Dear colleague,

The Norde minimum of your Ni/n-GaN lateral diode is governed by three pure numbers: the ideality factor n, the Norde parameter g, and a reduced saturation current σ. Here is how they set the minimum, and where each regime ends.

1. PREMISES AND RESULT

Take forward bias, thermionic emission over a barrier φ_b (in volts), a voltage-independent n ≥ 1 and one constant series resistance R. Write V_T = kT/q and let V_d = V − IR be the junction voltage. For I ≫ I_s,

I = I_s exp[V_d/(nV_T)], I_s = A A* T² exp(−φ_b/V_T),

with contact area A and Richardson constant A*. The Norde function is

F(V) = V/g − V_T ln[I/(A A* T²)].

Voltage and current are the two independent dimensions here. The reduced variables are therefore

u = V/V_T, i = IR/V_T, σ = I_s R/V_T,

and the diode law reads u = i + n ln(i/σ). Hence du/di = 1 + n/i, and

dF/dV = 1/g − 1/(n + i),
d²F/dV² = i/[V_T (n + i)³] > 0.

The slope vanishes at i₀ = g − n. This is positive for g > n, and the positive curvature makes the point a minimum. With δ = g − n,

R = δ V_T/I₀,
V₀ = V_T [δ + n ln(δ/σ)],
φ_b = F(V₀) + (1/n − 1/g)V₀ − δV_T/n.

The last line follows from F = φ_b + V/g − (V − IR)/n with I₀R = δV_T. For n = 1 and g = 2 it becomes φ_b = F(V₀) + V₀/2 − V_T, with R = V_T/I₀.

2. LOW AND HIGH CURRENT

Expanding the slope gives

i ≪ n: dF/dV = −δ/(ng) + i/n² + …
i ≫ n: dF/dV = 1/g − 1/i + n/i² − …

The crossover is i = n, where the junction's differential resistance nV_T/I equals R. The minimum sits there when g = 2n.

3. CHOICE OF g

Near the minimum, F − F(V₀) = (V_T δ/2g)[ln(I/I₀)]² to second order. If F is resolved to ε, the uncertainties are

in ln I₀, and so in ln R: √[2gε/(V_T δ)]
in V₀: √[2g³V_T ε/δ]
in φ_b, through V₀: √(2gδV_T ε)/n

The first falls as g grows and tends to √(2ε/V_T)·[1 + n/(2g) + …]. The third rises with g. A large g thus favours R and a small g favours φ_b. The uncertainty in V₀ itself is smallest at g = 3n/2, where δ/g³ peaks.

At large g the position of the minimum is

V₀/V_T = g + n ln(g/σ) − n − n²/g + …

Its resistive part overtakes its junction part at the larger root of δ = n ln(δ/σ).

4. WEAK RECTIFICATION AND g CLOSE TO n

Now restore the reverse term: I = I_s{exp[V_d/(nV_T)] − 1}. Setting dF/dI = 0 gives

i₀² − (g − n − σ)i₀ − gσ = 0.

The product of the roots is −gσ, so there is one positive root. Its regimes are

σ → 0, g > n: i₀ = δ + nσ/δ + …
σ → 0, g = n: i₀ = √(nσ) − σ/2 + …
σ → 0, g < n: i₀ = gσ/(n − g) + …
σ → ∞: i₀ = g − ng/σ + …

In the third case I₀ = gI_s/(n − g) to leading order. R has dropped out, so such a minimum does not measure it.

For g > n the correction nσ/δ equals δ at δ = √(nσ), which marks the crossover near g = n. Between small and large σ, i₀ climbs from g − n to g and is halfway at σ = g − n/2.

At small σ the three cases separate: i₀ stays at g − n for g = 2, falls as √σ for g = n and falls in proportion to σ for g = 1, while at large σ each curve levels off at its own g. The curves show the positive root i₀ against σ on logarithmic axes, with n held at 1.2.

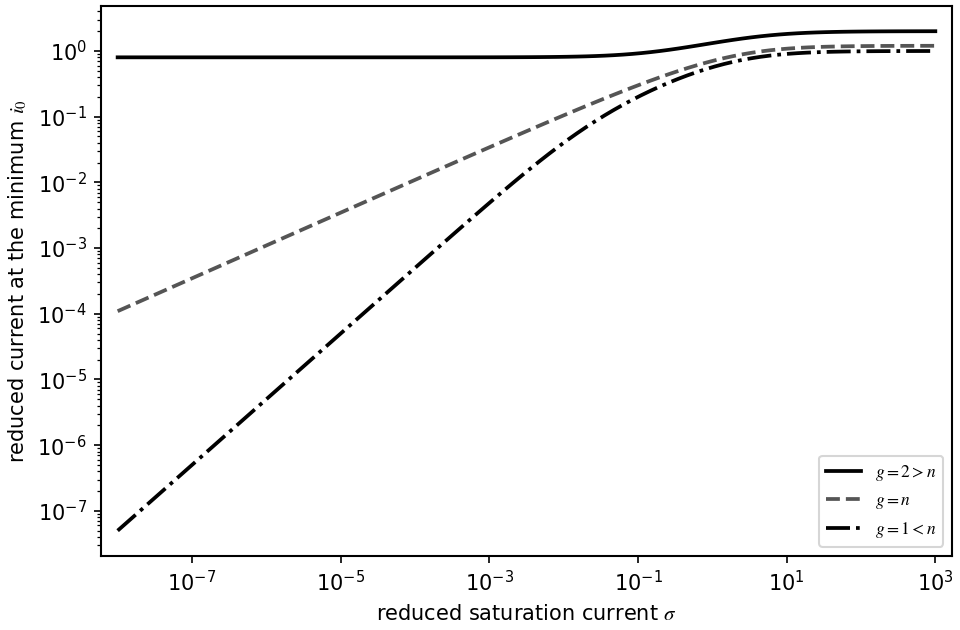

If the formulas of section 1 are still applied at small σ, R is read low by the fraction nσ/δ² and φ_b is read high by 2σV_T/δ, both to first order in σ. At large σ the reading of R tends to (1 − n/g)R.

5. SCALING WITH R, φ_b, PREFACTOR AND n

In the small-σ regime:

- I₀ varies as 1/R, and V₀ falls by nV_T ln 10 per decade of R.
- I₀ does not depend on φ_b, while V₀ rises by n volts per volt of barrier.
- Overstating A A* by a factor s raises the extracted φ_b by V_T ln s and leaves R unchanged.
- Using n = 1 in the formulas when the true value is n multiplies R by (g − 1)/(g − n) and shifts φ_b by (1 − 1/n)(V₀ − gV_T).

Two minima, at g₁ and g₂, remove the need for a separate n. Since I₁/I₂ = (g₁ − n)/(g₂ − n),

n = (g₁I₂ − g₂I₁)/(I₂ − I₁).

6. NUMBERS

I use a model diode of your kind with n = 1.2 at 300 K. The assumed parameters are φ_b = 0.8 V, A* = 26 A cm⁻² K⁻², A = 10⁻⁴ cm², R = 50 Ω and ε = 0.1 mV. The results belong to this model. They start from V_T = 25.9 mV, I_s = 8.51 × 10⁻¹² A and σ = 1.65 × 10⁻⁸.

g | I₀ (mA) | V₀ (V) | uncertainty of ln R | uncertainty of φ_b (mV)
3/2 | 0.155 | 0.526 | 0.197 | 1.27
2 | 0.414 | 0.570 | 0.139 | 2.40
4 | 1.45 | 0.660 | 0.105 | 6.34

At g = 2, setting n = 1 in the formulas would multiply R by 1.25 and raise φ_b by 86.3 mV. Neglecting the reverse term raises φ_b by 1.06 × 10⁻⁹ V.

The crossovers are:

- Near g = n, the reverse term matters at δ = 1.41 × 10⁻⁴. The estimated uncertainty of ln I₀ reaches 1 at δ = 2nε/(V_T − 2ε) = 0.00936. As g is lowered towards n, resolution therefore sets the earlier limit.
- The resistive part of V₀ overtakes the junction part at g = 26.6.
- At g = 2, the halfway point σ = g − n/2 corresponds to R = 4.25 × 10⁹ Ω at 300 K.

7. TEMPERATURE

Hold R, n, φ_b and A* fixed. In the small-σ regime I₀ is proportional to T. Heating raises σ, which is proportional to T exp(−φ_b/V_T). At g = 2 and the assumed R, the halfway point is reached at 687 K.

Cooling meets a different limit. On non-degenerate n-type material, depletion requires V_d to stay below the built-in voltage, which is itself below φ_b. At the minimum

V_d = nφ_b − nV_T ln[R A A* T²/(δV_T)].

This equals φ_b at 125 K for g = 2. Below that temperature the formula places the minimum at V_d > φ_b, outside the depletion premise. For this model, the g = 2 extraction must therefore be made above that temperature and well below the halfway temperature, where σ ≪ δ²/n keeps the reverse-term correction to R small.